# Load-line stability and bistability of an active–passive metal

## The circuit and the claim

**Lecturer:** A metal electrode in an electrolyte is fed from a source of constant potential $U$ through a constant series resistance $R>0$. Its potential $E$ is uniform over the surface and is measured on the same scale as $U$. The interface has a constant capacitance $C>0$ in parallel with the metal current $i(E)$, which counts positive when anodic. We take $i$ to be a continuously differentiable function of the present value of $E$, defined for all $E$. Currents and $C$ are per unit area, and $R$ is a resistance times area. The current through the resistance either charges the interface or passes as metal current, so

$$C\frac{dE}{dt}=\frac{U-E}{R}-i(E)\equiv-h(E). \tag{1}$$

Since $h$ is continuously differentiable, each starting value determines a unique solution.

**Student:** In a steady state the capacitor carries no current. Why keep it?

**Lecturer:** Because it governs the motion after a disturbance. A steady state $E_*$ is a zero of $h$, that is, an intersection of the curve $i(E)$ with the load line $(U-E)/R$, whose slope is $-1/R$. The difference of the two slopes there is

$$g=h'(E_*)=\left.\frac{di}{dE}\right|_{E_*}+\frac1R. \tag{2}$$

We call the steady state transverse if $g\neq0$, so that the line cuts the curve without being tangent to it.

**Student:** And what counts as stable?

**Lecturer:** A state is stable if solutions that start close enough to it stay within any prescribed distance and tend to it. It is unstable if there is a fixed interval around it that is left by some solutions starting arbitrarily close. The first claim is that a transverse steady state is stable if and only if

$$\frac{di}{dE}>-\frac1R, \tag{3}$$

and that it is unstable otherwise.

For the second claim the curve is N-shaped: it rises up to a peak at $E_{\mathrm p}$, falls to a valley at $E_{\mathrm v}$ as the metal passivates, and rises from there on. Suppose there are just three steady states, $E_1<E_2<E_3$, all transverse. Then the middle one is unstable, while the active state $E_1$ and the passive state $E_3$ are stable.

**Student:** Which part of the N shape will you need?

**Lecturer:** Its ends. Below $E_{\mathrm p}$ we have $i\le i(E_{\mathrm p})$, and above $E_{\mathrm v}$ we have $i\ge i(E_{\mathrm v})$. The term $(E-U)/R$ in $h$ is unbounded in both directions, so

$$h\to-\infty\quad(E\to-\infty),\qquad h\to+\infty\quad(E\to+\infty). \tag{4}$$

## First route: the growth rate of a disturbance

**Student:** I doubt the first claim. On a falling branch, a rise in $E$ lowers the metal current, the surplus charges the capacitor, and $E$ rises further. Every state on that branch should run away.

**Lecturer:** That argument holds the supply current fixed, but a rise in $E$ also lowers the current through $R$. Put $E=E_*+x$ and subtract the steady-state balance from (1):

$$C\frac{dx}{dt}=-\frac{x}{R}-\bigl[i(E_*+x)-i(E_*)\bigr].$$

To first order in $x$ the bracket is $x\,di/dE$. Hence $C\,dx/dt=-gx$, and a disturbance $x_0$ evolves as

$$x=x_0e^{\lambda t},\qquad \lambda=-\frac gC=-\frac1C\left(\frac{di}{dE}+\frac1R\right). \tag{5}$$

For a disturbance at fixed $U$, the metal and the resistance are two conductances in parallel across the capacitor. The excess charge drains away when their sum is positive, even if one of them is negative.

**Student:** You have discarded the higher terms. You have shown that a different, linear equation is stable.

**Lecturer:** Then keep them all. Define the secant conductance

$$G(x)=\frac{i(E_*+x)-i(E_*)}{x}+\frac1R,\qquad G(0)=g.$$

It is continuous, at $x=0$ by the definition of the derivative. The full equation reads $C\,dx/dt=-G(x)\,x$. Along any solution $G(x(t))$ is a continuous function of time, so an integrating factor gives

$$x(t)=x_0\exp\left[-\frac1C\int_0^tG\bigl(x(s)\bigr)\,ds\right]. \tag{6}$$

**Student:** The unknown $x$ still stands inside the integral.

**Lecturer:** A bound on $G$ is enough. For $g\ne0$, continuity supplies a $\delta>0$ such that $|G(x)-g|<|g|/2$ whenever $|x|\le\delta$. Start with $0<|x_0|<\delta$.

If $g>0$, then $G>g/2$ throughout this interval. By (6), $|x|$ decreases, so the solution remains in the interval, and

$$|x(t)|\le|x_0|\,e^{-gt/(2C)}\qquad\text{for all }t\ge0.$$

The state is stable. If $g<0$, then $G<-|g|/2$, and as long as the solution is in the interval,

$$|x(t)|\ge|x_0|\,e^{|g|t/(2C)}.$$

It therefore reaches $|x|=\delta$ no later than $t=(2C/|g|)\ln(\delta/|x_0|)$, however small $|x_0|$ is. The state is unstable. A transverse state belongs to one of these two cases, which proves (3) in both directions for the nonlinear equation.

**Student:** That treats each intersection separately. Why should the middle one be the one with negative $g$?

**Lecturer:** Divide out the three zeros by writing

$$h(E)=(E-E_1)(E-E_2)(E-E_3)\,q(E).$$

Away from the zeros, $q$ is continuous and nonzero. At each $E_k$ it has a finite limit, equal to $g_k=h'(E_k)$ divided by the product of the other two factors, and transversality makes that limit nonzero. So $q$ extends to a continuous function without zeros, and by the intermediate value theorem it has one sign. By (4) that sign is positive. The three slopes are

$$\begin{aligned}
g_1&=(E_1-E_2)(E_1-E_3)\,q(E_1)>0,\\
g_2&=(E_2-E_1)(E_2-E_3)\,q(E_2)<0,\\
g_3&=(E_3-E_1)(E_3-E_2)\,q(E_3)>0.
\end{aligned}$$

The middle state is unstable and the outer two are stable. Moreover, $g_2<0$ means $di/dE<-1/R<0$, so the middle state lies on the falling branch, at a place where the curve is steeper than the load line.

## Second route: a function that cannot increase

**Student:** Can you reach the result without following the disturbance in time, and without using anything from that proof?

**Lecturer:** Return to (1) and define

$$P(E)=\int_0^E i(E')\,dE'+\frac{(U-E)^2}{2R}. \tag{7}$$

It has the dimension of power per area. Its derivative is $P'(E)=i(E)-(U-E)/R=h(E)$, so the steady states are its stationary points. Along any solution the chain rule gives

$$\frac{dP}{dt}=h\,\frac{dE}{dt}=-\frac{h^2}{C}=-C\left(\frac{dE}{dt}\right)^2\le0. \tag{8}$$

Thus $P$ decreases strictly unless the electrode is in a steady state.

**Student:** A decreasing function can level off anywhere. Why should $E$ arrive at a minimum?

**Lecturer:** Suppose a solution stayed for ever in a closed, bounded set that contains no steady state. On that set the continuous function $h^2$ has a positive minimum $m$. By (8), $P$ would fall at a rate of at least $m/C$ and so drop without limit. But $P$ is continuous and hence bounded on the set. This contradiction shows that a solution cannot remain in such a set; call this the exit lemma.

Now take an isolated steady state $E_*$ and a closed interval $J$ centred on it, as small as we like, that contains no other. On each side of $E_*$ within $J$, the derivative $P'$ has a fixed sign.

Suppose first that $E_*$ is a local minimum of $P$. Then $P$ rises strictly from $E_*$ towards both ends of $J$. A solution that starts close enough to $E_*$ has a value of $P$ below both end values. Since $P$ cannot increase, the solution cannot reach either end. Its value of $P$ decreases to some limit $P_\infty\ge P(E_*)$. If $P_\infty$ were larger than $P(E_*)$, the solution would stay in the part of $J$ where $P\ge P_\infty$. That set is closed and bounded and excludes $E_*$, contrary to the exit lemma. So $P_\infty=P(E_*)$. No other point of $J$ has this value, hence $E\to E_*$, and the state is stable.

**Student:** That shows that a minimum suffices. You also claimed necessity.

**Lecturer:** Suppose $E_*$ is not a local minimum. Then there are starting values $E_0$ arbitrarily close to it with $P(E_0)<P(E_*)$. While such a solution is in $J$, it is confined to the part where $P\le P(E_0)$. This set too is closed and bounded and excludes $E_*$. By the exit lemma the solution leaves it, and since $P$ cannot increase, it does so by leaving $J$. The state is unstable.

So an isolated steady state is stable if and only if it is a local minimum of $P$. Differentiating (7) twice gives

$$P''(E_*)=\left.\frac{di}{dE}\right|_{E_*}+\frac1R. \tag{9}$$

At a transverse state this is nonzero, so the state is isolated. It is a strict minimum if $P''>0$ and a strict maximum if $P''<0$. That is criterion (3) again.

**Student:** And the middle state, without the factorisation?

**Lecturer:** Below $E_1$ the derivative $P'=h$ has no zero, and by (4) it is negative. So $P$ falls as $E$ rises towards $E_1$, which rules out a maximum there. Being transverse, $E_1$ is a strict minimum. Above $E_3$ the derivative is positive, so $E_3$ is a strict minimum as well. On the closed interval from $E_1$ to $E_3$, the continuous function $P$ attains a greatest value. It cannot do so at either end, because the ends are strict minima. It does so at an interior stationary point, and the one available is $E_2$. The middle state is a maximum of $P$ and is unstable.

**Student:** That still leaves open where a large disturbance ends up.

**Lecturer:** The shape of $P$ settles it. By (1), $E$ moves in the direction of falling $P$, and by uniqueness it cannot cross a steady state. Each solution is therefore monotonic and bounded, so it has a limit, and by the exit lemma that limit is a steady state. Every start below $E_2$ ends at $E_1$, and every start above $E_2$ ends at $E_3$. The electrode is bistable, with the unstable state as its switching threshold.

**Student:** You keep excluding tangency. Surely $di/dE=-1/R$ violates (3) and is simply unstable?

**Lecturer:** Both outcomes occur. Let $x=E-E_*$ and let $a>0$ be a constant. If $h=ax^2$ near the state, then $P-P(E_*)=ax^3/3$ has no minimum there, and the state is unstable. If $h=ax^3$, then $P-P(E_*)=ax^4/4$ has a minimum, and the state is stable. In this second case separation of variables gives

$$x(t)=\frac{x_0}{\sqrt{1+2ax_0^2t/C}},$$

which tends to zero more slowly than any decaying exponential. Both cases have $g=0$, so at tangency the slope does not decide stability. This is why the first claim carries the premise of transversality.

## A model copper film

**Student:** Show me a curve for which three states do occur.

**Lecturer:** Take a model of a copper wiring film in concentrated phosphoric acid. The form of its curve and all its parameters are assumed, so the results are the model's and not measured properties of copper. A blocking layer covers the fraction $\theta_s=1/(1+e^{-2E/b})$ of the surface, which places the zero of $E$ at half coverage. Bare metal dissolves with current density $2j_ae^{E/b}$, and a second anodic current $j_te^{E/b_t}$ flows regardless of coverage. With $z=E/b$, the sum is

$$i=2j_ae^{z}(1-\theta_s)+j_te^{E/b_t}=j_a\operatorname{sech}z+j_te^{E/b_t}, \tag{10}$$

and its slope is

$$\frac{di}{dE}=-\frac{j_a}{b}\operatorname{sech}z\tanh z+\frac{j_t}{b_t}e^{E/b_t}. \tag{11}$$

Assume $j_a$ = 50 mA/cm², $b$ = 50 mV, $j_t$ = 2 mA/cm², $b_t$ = 400 mV, $C$ = 50 µF/cm² and $R$ = 10 Ω cm². Set the source to $U$ = 350 mV.

**Student:** A root search could miss intersections. How do you know there are no more than three?

**Lecturer:** For $z\le0$ the slope (11) is positive. For $z>0$, a zero of $h'$ requires

$$\ln(\operatorname{sech}z\tanh z)=\ln\bigl(A+Be^{\kappa z}\bigr),$$

with $A=b/(Rj_a)$, $B=bj_t/(b_tj_a)$ and $\kappa=b/b_t$. The left side has second derivative $-1/\sinh^2z-2/\cosh^2z<0$. The right side has second derivative $AB\kappa^2e^{\kappa z}/(A+Be^{\kappa z})^2\ge0$. Their difference is strictly concave and has at most two zeros, so by Rolle's theorem $h$ has at most three.

With $A=0$ the same argument limits $di/dE$ to two zeros. That slope is positive for $z\le0$ and for large $z$, and its minimum is −494 mS/cm², so the curve is N-shaped.

The load line has slope −100 mS/cm². We solve $h=0$, take $\lambda$ from (5), and evaluate (7), which here is

$$P=j_ab\arctan(\sinh z)+j_tb_t\bigl(e^{E/b_t}-1\bigr)+\frac{(U-E)^2}{2R}.$$

| State | $E$ (mV) | $i$ (mA/cm²) | $di/dE$ (mS/cm²) | $\lambda$ (1/ms) | $P-P(E_2)$ (mW/cm²) |
|---|---|---|---|---|---|
| Active, $E_1$ | −40.3 | 39.0 | 502 | −12.0 | −1.09 |
| Middle, $E_2$ | 62.7 | 28.7 | −442 | 6.85 | 0 |
| Passive, $E_3$ | 305 | 4.51 | 6.22 | −2.12 | −1.87 |

The middle state has both the positive growth rate and the largest $P$, as the two routes require.

The potential $E$ is varied in the plot, which shows the metal current (10) and the load line for $U$ = 350 mV and $R$ = 10 Ω cm². Where the line lies above the curve, the surplus current charges the capacitor and $E$ rises; where it lies below, $E$ falls. The potential therefore moves towards $E_1$ or $E_3$ and away from $E_2$ = 62.7 mV, the one intersection at which the curve falls more steeply than the line.

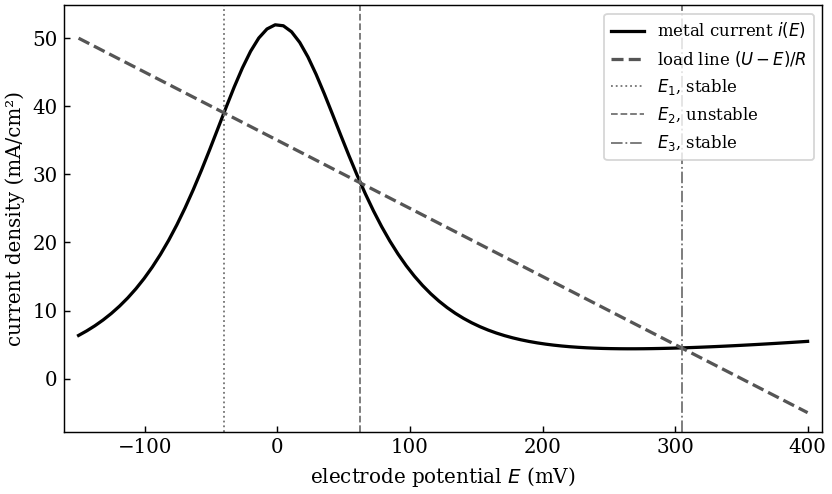

**Student:** The passive minimum is the deeper one. Shouldn't the active state drain into it?

**Lecturer:** The potential would have to pass $E_2$, which means raising $P$, and (8) forbids that at fixed $U$. Switching takes a disturbance beyond $E_2$ or a change of the source. The source potential that holds a given $E$ steady is

$$U_s(E)=E+R\,i(E),\qquad \frac{dU_s}{dE}=1+R\frac{di}{dE}=Rg.$$

Transverse states are therefore stable where $U_s$ rises and unstable where it falls. A falling stretch exists if and only if $R$ exceeds

$$R_c=\frac{1}{\max(-di/dE)},$$

which is 2.02 Ω cm² for the model. At our $R$ the function $U_s$ has a local maximum of 523 mV and a local minimum of 229 mV, and three states exist for $U$ between them. Raise $U$ in small steps, letting $E$ settle each time, and the electrode stays active until that branch ends at the upper value. Lower $U$ again, and it stays passive down to the lower value. That is hysteresis.

**Student:** Then the instability of $E_2$ belongs to the metal and the circuit together?

**Lecturer:** Yes. Assume instead $R$ = 1 Ω cm², which is below $R_c$, and set $U$ to 91.4 mV. The same point $E_2$ of the same curve is now the single steady state, and its growth rate is −11.2 per millisecond. It is stable although it lies on the falling branch.

## What each route assumes

**Student:** Which premises do the two proofs share?

**Lecturer:** Both rest on (1): one uniform potential, constant $U$, positive $R$ and $C$, and a current fixed by the present value of $E$. Neither uses the N shape for criterion (3). The shape enters through (4), together with the count of three transverse states, when we identify the middle one as unstable.

**Student:** And where do they differ?

**Lecturer:** The first route needs a derivative of $i$ at the steady state and needs $g\neq0$, because its bounds come from keeping $G$ away from zero. Its stability argument is local, confined to $|x|\le\delta$. In return it gives the rate $\lambda$.

The second route needs an isolated steady state and a right-hand side of (1) that is minus the derivative of a function. For a single variable, the integral (7) supplies that function. Its minimum criterion requires no transversality, and the slope enters at (9), where the minimum is translated into (3). It decides isolated tangent states and gives the ranges of attraction. The values of $P$ give no rate by themselves, since $P$ does not contain $C$.

**Student:** Both take the blocking layer to follow the potential instantly. Suppose it lags.

**Lecturer:** Then the coverage $\theta$ is a second variable. Let the current be a continuously differentiable function $I(E,\theta)$, and let the coverage relax with a constant time $\tau>0$:

$$C\frac{dE}{dt}=\frac{U-E}{R}-I(E,\theta),\qquad \tau\frac{d\theta}{dt}=\theta_s(E)-\theta.$$

The steady curve is $i(E)=I(E,\theta_s(E))$, with slope $I_E+I_\theta\theta_s'$, where the subscripts on $I$ denote partial derivatives. In place of (8) we get $dP/dt=-h\,(h+I-i)/C$, which has no fixed sign, so the second proof does not carry over.

The linearisation of the first route does carry over, with the matrix

$$M=\begin{pmatrix}-(1/R+I_E)/C&-I_\theta/C\\ \theta_s'/\tau&-1/\tau\end{pmatrix},$$

for which

$$\det M=\frac{g}{C\tau},\qquad \operatorname{tr}M=-\frac{1/R+I_E}{C}-\frac1\tau.$$

By Lyapunov's linearisation theorem, the state is stable if both eigenvalues have negative real parts, and unstable if one has a positive real part. For $g<0$ the determinant is negative, so the eigenvalues are real and of opposite sign: the middle state is unstable for every $\tau$. For $g>0$ the state is stable if the trace is negative, and unstable if the trace is positive, that is, if $I_E<-1/R-C/\tau$.

**Student:** So with a lag, (3) is still necessary for a transverse state to be stable, but it need not be sufficient.

**Lecturer:** Yes, and a negative trace restores sufficiency. In our model $I=2j_ae^{E/b}(1-\theta)+j_te^{E/b_t}$, so $I_E>0$ for every coverage between 0 and 1, and the trace is negative. Its active and passive states are stable, and its middle state is unstable, for every relaxation time of the layer.